# White-noise input power of a Duffing harvester: limits and scaling

## Model and power balance

I take a rigid proof mass $m$ at the centre of a massless clamped beam, with displacement $x$ relative to the base and $v=\dot x$. The base acceleration $a$ has zero mean. A piezoelectric element of coupling $\theta$ and capacitance $C$ feeds a resistor $R$:

$$m\ddot x+c_m\dot x+kx+k_3x^3+\theta V=-ma(t),\qquad C\dot V+\frac VR=\theta\dot x .$$

All coefficients are positive. White noise means $\langle a(t)a(t')\rangle=S\,\delta(t-t')$, so $S$ is the two-sided spectral density per hertz. A one-sided density $S_1=2S$ gives the same noise. Input power means the work rate $-mav$ of the inertial force in the base frame, taken as the limit of short correlation time.

In Itô form, $dv=(F/m)\,dt-\sqrt S\,dW$, where $F$ collects the spring, damping and transducer forces. Since $(dv)^2=S\,dt$,

$$d\left(\tfrac12mv^2\right)=Fv\,dt-m\sqrt S\,v\,dW+\tfrac12mS\,dt .$$

The $dW$ term averages to zero for finite $\langle v^2\rangle$, because $v$ does not anticipate the noise. The mean input is therefore

$$P=\frac{mS}{2}=\frac{mS_1}{4}.$$

No property of $F$ entered except that it is non-anticipating and contains no white noise of its own. Adding the spring and capacitor energies gives, in the steady state,

$$c_m\langle v^2\rangle+\frac{\langle V^2\rangle}{R}=\frac{mS}{2}.$$

The spring and the circuit can redistribute this power between the two sinks, but they cannot change the sum.

## Dimensional analysis

To see where the theorem stops, I also admit a correlation time $\tau$. Nine parameters $(m,S,c_m,k,k_3,\theta,C,R,\tau)$ and four base dimensions leave five groups. With $\omega_0=\sqrt{k/m}$ I choose

$$Q=\frac{m\omega_0}{c_m},\quad \beta=\frac{k_3\Theta}{k^2},\quad \kappa^2=\frac{\theta^2}{kC},\quad r=\omega_0RC,\quad \omega_0\tau,$$

where $\Theta=m^2S/(2c_m)$ is an energy. The product $mS$ is already a power, so $P=mS\,\Phi(Q,\beta,\kappa^2,r,\omega_0\tau)$. The theorem says that $\Phi\to1/2$ as $\omega_0\tau\to0$ with the other groups fixed.

## The clamped beam sets the hardening

For a uniform rectangular beam of thickness $h$ and length $L$, without residual stress, I assume the shape $\phi(s)=\frac12[1-\cos(2\pi s/L)]$. With Young's modulus $E$, area $A$ and second moment $I$, bending gives

$$k=EI\int_0^L\phi''^2ds=\frac{2\pi^4EI}{L^3}.$$

Fixed ends and uniform tension give the elongation $\frac12x^2\int\phi'^2ds$, hence

$$k_3=\frac{EA}{2L}\left(\int_0^L\phi'^2ds\right)^2=\frac{\pi^4EA}{8L^3},\qquad \frac{k_3}{k}=\frac{A}{16I}=\frac{3}{4h^2}.$$

Thus $\beta=3\Theta/(4kh^2)$: the thickness is the displacement scale of the hardening.

My model device has assumed values $m=$ 5 mg, $k=$ 20 N/m, $h=$ 12 µm, $Q=$ 200, $C=$ 1 nF and $\theta=$ 2 × 10⁻⁵ N/V. The given noise level is $S=$ 0.01 m²/s³. Then:

- input power $P=$ 25 nW
- $\omega_0=$ 2000 rad/s
- $k_3=$ 1.04 × 10¹¹ N/m³
- $\beta=$ 0.651
- $\kappa^2=$ 0.0200

## Spring: weak and strong hardening

First I short the transducer, $R=0$. Substitution in the Fokker–Planck equation confirms the stationary density

$$p(x,v)\propto\exp\left[-\frac{mv^2/2+kx^2/2+k_3x^4/4}{\Theta}\right].$$

It gives $\langle v^2\rangle=\Theta/m=mS/(2c_m)$ for every $k_3$, in agreement with the power balance. The displacement does feel the spring. With $x=\xi\sqrt{\Theta/k}$ I define

$$f(\beta)=\frac{k\langle x^2\rangle}{\Theta}=\frac{\int\xi^2e^{-\xi^2/2-\beta\xi^4/4}d\xi}{\int e^{-\xi^2/2-\beta\xi^4/4}d\xi}.$$

**Small $\beta$.** The Gaussian moments $\langle\xi^2\rangle=1$, $\langle\xi^4\rangle=3$, $\langle\xi^6\rangle=15$ give

$$f=1-\frac\beta4(15-3)+\dots=1-3\beta+O(\beta^2).$$

**Large $\beta$.** I treat the quadratic term as the perturbation. For the pure quartic, $\langle\xi^2\rangle_0=2g/\sqrt\beta$ with $g=\Gamma(3/4)/\Gamma(1/4)$, and $\langle\xi^4\rangle_0=1/\beta$. Hence

$$f=\frac{2g}{\sqrt\beta}-\frac{1-4g^2}{2\beta}+O(\beta^{-3/2}).$$

The leading asymptotes meet at $\beta_\times=4g^2=$ 0.457. The device lies above this value. Its integral gives $f=$ 0.536 and an rms displacement of 8.19 µm. The two-term weak form would give −0.953, the two-term strong form 0.421; the strong form is the nearer one here.

$\beta$ is the only parameter of $f$, which is plotted here for the shorted transducer, $R=0$, together with its two leading asymptotes. The full integral stays below both and passes gradually from one to the other around their crossing. The device lies within this transition, where neither leading asymptote is accurate.

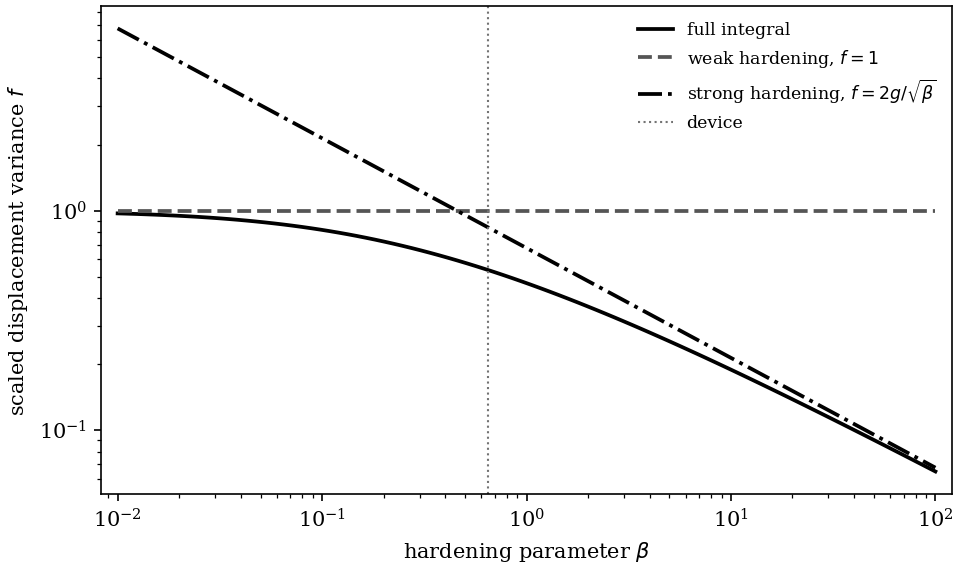

Because $\beta=k_3m^2S/(2c_mk^2)$, each parameter has its own crossover when varied alone:

| Parameter varied | Hardening is strong | Crossover for the device |
|---|---|---|
| $S$ | above | 0.00702 m²/s³ |
| $m$ | above | 4.19 mg |
| $c_m$ | below | 7.12 × 10⁻⁵ kg/s |
| $h$ at fixed $k$ | below | 14.3 µm |

Across all these crossovers the input remains $mS/2$: it is linear in $S$ and $m$, and independent of $c_m$ and $h$. As $c_m\to0$ the velocity variance grows as $1/c_m$ and the relaxation time $m/c_m$ diverges. At $c_m=0$ with $R=0$ there is no steady state, and the mean stored energy grows at the rate $mS/2$.

## Load resistance: how the fixed input is divided

Let $\tau_e=RC$, $c_e=\theta^2R$ and $U=kx^2/2+k_3x^4/4$. Stationarity of $V^2$ gives the load power $P_L=\theta\langle vV\rangle$. Stationarity of $vV$ and of $U'V$ gives

$$\left[1+\frac{(c_m+c_e)\tau_e}{m}\right]P_L+\frac{\tau_e^2\theta}{m}\langle U''vV\rangle=c_e\langle v^2\rangle .$$

For $k_3=0$ this closes, since $U''=k$. Together with the power balance, the harvested fraction $\eta=P_L/P$ is

$$\eta=\frac{\kappa^2Qr}{\kappa^2Qr+1+r/Q+(1+\kappa^2)r^2}.$$

**Small $r$.** $\eta=\kappa^2Qr\,[1-(\kappa^2Q+1/Q)r+O(r^2)]$. The spring term above is of relative order $\tau_e^2$, so these two orders also hold for the Duffing spring.

**Large $r$, linear spring.**

$$\eta=\frac{\kappa^2Q}{(1+\kappa^2)r}\left[1-\frac{\kappa^2Q+1/Q}{(1+\kappa^2)r}+O(r^{-2})\right].$$

The leading asymptotes cross at $r_*=1/\sqrt{1+\kappa^2}$. This is also the maximum of $\eta$, because $1/r+(1+\kappa^2)r$ is smallest there:

$$\eta_*=\frac{\kappa^2Q}{\kappa^2Q+1/Q+2\sqrt{1+\kappa^2}} .$$

Its limits in $Q$ and $\kappa$ are:

- $Q\to0$: $\eta_*\simeq\kappa^2Q^2\,(1-2\sqrt{1+\kappa^2}\,Q)$
- $Q\to\infty$: $\eta_*\simeq1-2\sqrt{1+\kappa^2}/(\kappa^2Q)$
- $\kappa\to0$: $\eta_*\simeq\dfrac{\kappa^2Q}{2+1/Q}\left[1-\dfrac{\kappa^2(Q+1)}{2+1/Q}\right]$
- $\kappa\to\infty$: $\eta_*\simeq1-2/(\kappa Q)$

Half the input reaches the load at

$$Q_{1/2}=\frac{\sqrt{1+\kappa^2}+\sqrt{1+2\kappa^2}}{\kappa^2}.$$

For the device parameters with $k_3$ set to zero, $Q_{1/2}=$ 101, the best resistance is 4.95 × 10⁵ Ω, and the load receives 16.6 nW, a fraction 0.664.

**Large $r$, Duffing spring.** The charge variable $q=CV-\theta x$ obeys $\dot q=-V/R$. It relaxes to zero with a variance of order $1/R$, so $V\to\theta x/C$. The mass then moves in a potential whose linear stiffness is $k(1+\kappa^2)$, and

$$\eta\to\frac{\kappa^2Q}{(1+\kappa^2)r}\,f\left(\frac{\beta}{(1+\kappa^2)^2}\right).$$

The identity $\langle xU'\rangle=\Theta$ gives $f=1-\beta\langle\xi^4\rangle<1$. Hardening therefore lowers this tail, by the factor 0.543 for the device. The power missing from the load appears in the mechanical damper.

## Correlation time: where the theorem ends

I return to $R=0$ and replace the white noise by an Ornstein–Uhlenbeck acceleration, $\langle a(t)a(t')\rangle=\frac{S}{2\tau}e^{-|t-t'|/\tau}$, whose time integral is still $S$. Let $\gamma=c_m/m$. Stationarity of $m\tau av-k\tau^2ax-\frac12m\tau^2a^2$ gives

$$P\,(1+\gamma\tau+\omega_0^2\tau^2)=\frac{mS}{2}+\tau k_3\langle ax^3\rangle .$$

For $k_3=0$ this is the complete answer.

**Small $\tau$.** Stationarity of $ax^3$ gives $\langle ax^3\rangle=3\tau\langle ax^2v\rangle$. Stationarity of $ax^2v$ gives $\langle ax^2v\rangle\to-\tau\langle a^2\rangle\langle x^2\rangle=-S\langle x^2\rangle/2$. With the mean stiffness $K=k+3k_3\langle x^2\rangle$ of the white-noise state,

$$P=\frac{mS}{2}\left[1-\gamma\tau+\left(\gamma^2-\frac Km\right)\tau^2+O(\tau^3)\right].$$

The first correction knows only the damping; the spring enters at second order. The damping and stiffness terms are equal at $\tau=c_m/K=$ 0.00122 ms. The stiffness term reaches one at $\tau_K=\sqrt{m/K}=$ 0.349 ms, which I use as the scale where the expansion must be abandoned. At a given $\tau=$ 0.05 ms the bracket, through second order, is 0.9790.

The white limit is not uniform in the damping. For $c_m\to0$ the strong-hardening form gives $K\simeq6g\sqrt{k_3\Theta}\propto c_m^{-1/2}$, so $\tau_K\propto c_m^{1/4}$. Weaker damping demands a shorter correlation time.

**Large $\tau$.** Now $\langle a^2\rangle=S/(2\tau)$ becomes small and $x\to-ma/k$. The Gaussian fourth moment gives $\langle ax^3\rangle\to-3(m/k)^3\langle a^2\rangle^2$, hence

$$P=\frac{m^2S}{2k\tau^2}\left[1-\frac{c_m(1+3\beta)}{k\tau}+O(\tau^{-2})\right].$$

The leading power no longer contains $k_3$ or $c_m$, but it does contain $k$. At a given $\tau=$ 100 ms the two displayed terms yield 0.625 pW.

The white plateau and this tail cross at $\tau=1/\omega_0=$ 0.500 ms. So a softer linear spring brings the crossover to longer $\tau$, while hardening advances the first departure from the plateau through $K>k$.